BACK-DIFFUSION LEAK THROUGH A NON-UNIFORM PURGED DUCT
Margin comments on HF moving upstream through a bellows, a valve and a pipe

[1] Beside "the upstream leak"

The duct runs from z = 0 (upstream) to z = L (downstream). An HF-free carrier gas enters at z = 0 and flows toward larger z with molar flow N. At z = L the HF mole fraction is held at x₀. The plane z = 0 lets the carrier through and absorbs HF perfectly, so x(0) = 0.

The leak Λ is the net molar flow of HF toward smaller z, counted positive. The result to be established is

Λ = N x₀ / (e^B − 1),  B = N ∫₀ᴸ dz / [A(z) C(z) D(z)].

Here A is the open cross-section, C the total molar concentration and D the diffusion coefficient of HF in the carrier. The letter x stands for mole fraction and z for position.

[2] Beside "trace impurity"

The premises are a steady state, a mole fraction uniform over each cross-section, no uptake or release at the side walls, no thermal or pressure diffusion, and HF present as single molecules.

Write g = A C D. The total molar flow toward larger z is N − Λ, because HF travels against the carrier. The HF flow in that direction is −Λ, the sum of a convective and a diffusive part:

−Λ = x (N − Λ) − g dx/dz.

Rearranged:

g dx/dz = N x + Λ (1 − x).

For Λ > 0 and 0 ≤ x < 1 the right-hand side is positive. Hence x rises steadily from 0 to x₀, and the factor 1 − x stays between 1 − x₀ and 1. "Trace" means x₀ ≪ 1, so this factor is set to 1:

g dx/dz = N x + Λ.  (flux law)

[3] Beside "non-uniform"

Define the resistance W and the running exponent s:

W = ∫₀ᴸ dz/g,  s(z) = N ∫₀ᶻ dz′/g(z′).

Then s(0) = 0 and s(L) = N W = B. Since g d/dz = N d/ds, the flux law becomes

dx/ds = x + Λ/N.

The shape of the duct has dropped out of the equation. It enters the leak through the one number W.

[4] Beside "bellows, valve and pipe in series"

The model line is at 300 K and 100000 Pa throughout. Each element is a straight cylinder, and the junctions have no length. Listed from upstream to downstream:

Bellows: length 150 mm, bore 40 mm
Valve: length 80 mm, bore 25 mm
Pipe: length 300 mm, bore 50 mm

The carrier flow is N = 1.5 × 10⁻⁶ mol/s and the downstream mole fraction is x₀ = 0.001. The diffusion coefficient is an assumed 0.2 cm²/s, so the leaks below belong to the model.

The ideal-gas law gives C = p/(R T) = 40.1 mol/m³. Each element has Wᵢ = Lᵢ/(Aᵢ C D) and Bᵢ = N Wᵢ:

Bellows: B₁ = 0.223
Valve: B₂ = 0.305
Pipe: B₃ = 0.286

The integral over the line is the sum of its parts, so W = 5.43 × 10⁵ s/mol and B = 0.814.

[5] WRONG ATTEMPT: the answer reached in this comment is false

Step a. Let convection and diffusion balance in the duct, so that no net HF flows: g dx/dz = N x.

Step b. Integrate from z = 0 to z = L: x(0) = x₀ e^(−B).

Step c. This mole fraction reaches the upstream plane, where the gas flow is N. The plane absorbs all of it, so the leak is

Λ_wrong = N x(0) = N x₀ e^(−B).

Step d. For the model line this gives Λ_wrong = 6.65 × 10⁻¹⁰ mol/s. (Wrong.)

[6] Beside step d: the symptom

Turn the purge off. With N = 0 the flux law reads g dx/dz = Λ, and integration gives

Λ = x₀/W.

This is plain diffusion from a source to a sink, 1.84 × 10⁻⁹ mol/s in the model line. The formula of step c gives zero instead. It claims that a duct without purge lets no HF through.

A second symptom appears at the working point. The slope of the wrong formula with respect to purge flow is

dΛ_wrong/dN = x₀ e^(−B) (1 − B).

It is positive for B < 1, and the model line has B = 0.814. The wrong formula therefore says that a slightly stronger purge lets more HF through.

[7] Beside step c: the faulty line

The faulty line is "Λ_wrong = N x(0)". Steps a and b are sound for a surface that takes up no HF. There the net flow is zero at every z, including z = 0.

The product N x(0) in that profile is the convective flow of HF, and it points downstream. An equal diffusive flow points upstream and cancels it. Step c takes one member of a cancelling pair and calls it the net flow.

The boundary condition is violated as well. A perfect sink requires x(0) = 0, whereas step b leaves x(0) = x₀ e^(−B) > 0. At a perfect sink the convective part N x(0) vanishes, and diffusion carries the whole leak:

Λ = g dx/dz at z = 0.

The slope there has to be found from a profile that already contains Λ.

[8] Beside "e^B − 1": the mended derivation

Start from dx/ds = x + Λ/N and multiply by e^(−s):

d[x e^(−s)]/ds = (Λ/N) e^(−s).

Integrate from s = 0 to s = B, with x = 0 at the lower end and x = x₀ at the upper end:

x₀ e^(−B) = (Λ/N) ∫₀ᴮ e^(−s) ds = (Λ/N) (1 − e^(−B)).

Solve for the leak:

Λ = N x₀ e^(−B) / (1 − e^(−B)) = N x₀ / (e^B − 1).

The wrong answer is the numerator of the middle expression. Step c amounts to replacing the integral 1 − e^(−B) by 1.

[9] Beside "perfect sink": the profile and the two symptoms

Integrating to a general s instead of B gives the profile

x(s) = x₀ (e^s − 1)/(e^B − 1).

It vanishes at s = 0 and equals x₀ at s = B. Inserted in the flux law, it gives

g dx/dz − N x = N x₀ [e^s − (e^s − 1)]/(e^B − 1) = N x₀/(e^B − 1),

which is the same at every z, as a steady leak must be.

The first symptom is cured. As N → 0, e^B − 1 → N W, and Λ → x₀/W.

The second is cured too. Differentiation at fixed W gives

dΛ/dN = x₀ [e^B (1 − B) − 1]/(e^B − 1)².

For B > 0 the inequality 1 − B < e^(−B) makes the bracket negative. More purge means less leak at every purge flow.

[10] Beside "in series": what adds and what does not

Let an element have mole fraction a at its upstream end and b at its downstream end. The integration of comment [8] then gives

Λ = N (b − a e^(Bᵢ))/(e^(Bᵢ) − 1).

The same Λ passes through all three elements, and x is continuous at the junctions. Write each relation as

b + Λ/N = (a + Λ/N) e^(Bᵢ).

Each element multiplies x + Λ/N by e^(Bᵢ). Starting from Λ/N at the sink, the three factors give

x₀ + Λ/N = (Λ/N) e^(B₁ + B₂ + B₃),

which is the leak formula with B = B₁ + B₂ + B₃. The exponents add; the single-element leaks do not.

Exchanging two elements leaves the sum, and so the leak, unchanged. The mole fraction at the first junction is x₀ (e^(B₁) − 1)/(e^B − 1), where B₁ belongs to the element next to the sink. In the order given, the junction between bellows and valve stands at x = 1.99 × 10⁻⁴.

[11] Beside "zero flux" and "perfect sink": one formula for both

Let the upstream surface take up HF at the rate K x(0), where K is a capture conductance in mol/s. Then Λ = K x(0). The multiplication rule of comment [10] gives

x₀ + Λ/N = (Λ/K + Λ/N) e^B,

and therefore

Λ = N x₀ / [(1 + N/K) e^B − 1].

For K → ∞ this is the perfect-sink leak. For K → 0 the leak vanishes, and x(0) = Λ/K tends to x₀ e^(−B), the ratio of step b. The exponential ratio and the leak formula thus belong to opposite ends of the range of K.

The expression N x₀ e^(−B) results when (N/K) e^B = 1, that is, for K = N e^B. In the model line this is K = 3.39 × 10⁻⁶ mol/s, a surface of finite capture. The denominator falls as K grows, so the perfect sink draws more than that surface does.

[12] Beside step d: the size of the error

The mended leak of the model line is Λ = 1.19 × 10⁻⁹ mol/s, against the wrong 6.65 × 10⁻¹⁰ mol/s. Their ratio is

Λ/Λ_wrong = 1/(1 − e^(−B)) = 1.80.

The shortfall relative to the mended leak is

(Λ − Λ_wrong)/Λ = e^(−B),

or 44.3 percent here. The slip errs on the unsafe side, since e^(−B) is positive for every finite B.

The geometric series shows what is missing:

Λ = N x₀ [e^(−B) + e^(−2B) + e^(−3B) + …].

The wrong answer keeps the first term and drops the rest.

[13] Beside "purge molar flow": the error carried into a purge setting

Suppose the wrong value, 6.65 × 10⁻¹⁰ mol/s, is the largest leak allowed. The wrong formula approves the present purge. The flow N′ that meets the limit follows from

N′/(e^(N′W) − 1) = N e^(−N W).

Its left-hand side falls steadily with N′, by comment [9], so there is one solution. It is N′ = 3.28 × 10⁻⁶ mol/s, which is 2.19 times the present flow.

The plot below shows the mended and the wrong leak against the purge flow, with x₀ = 0.001 and W = 5.43 × 10⁵ s/mol held fixed. The wrong curve starts near zero, rises to a maximum and passes through the limit at the present flow. The mended curve falls throughout and comes down to the limit only at N′.

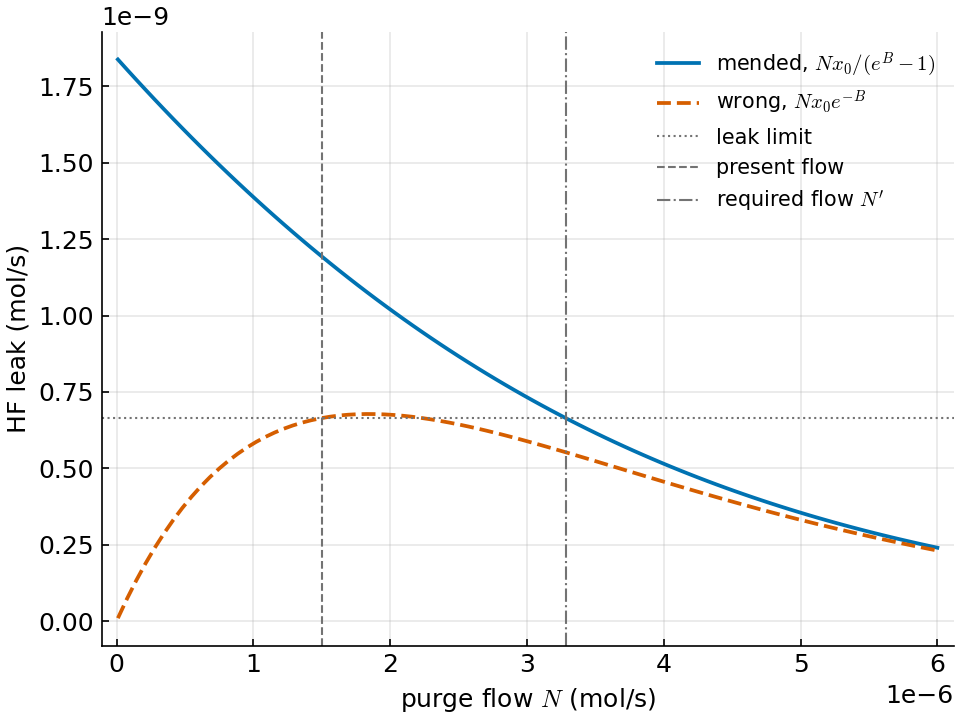

The shortfall e^(−B) also tells when the slip costs at most 1 percent of the leak: B must reach ln 100 = 4.61. For this line that takes a purge of 8.49 × 10⁻⁶ mol/s.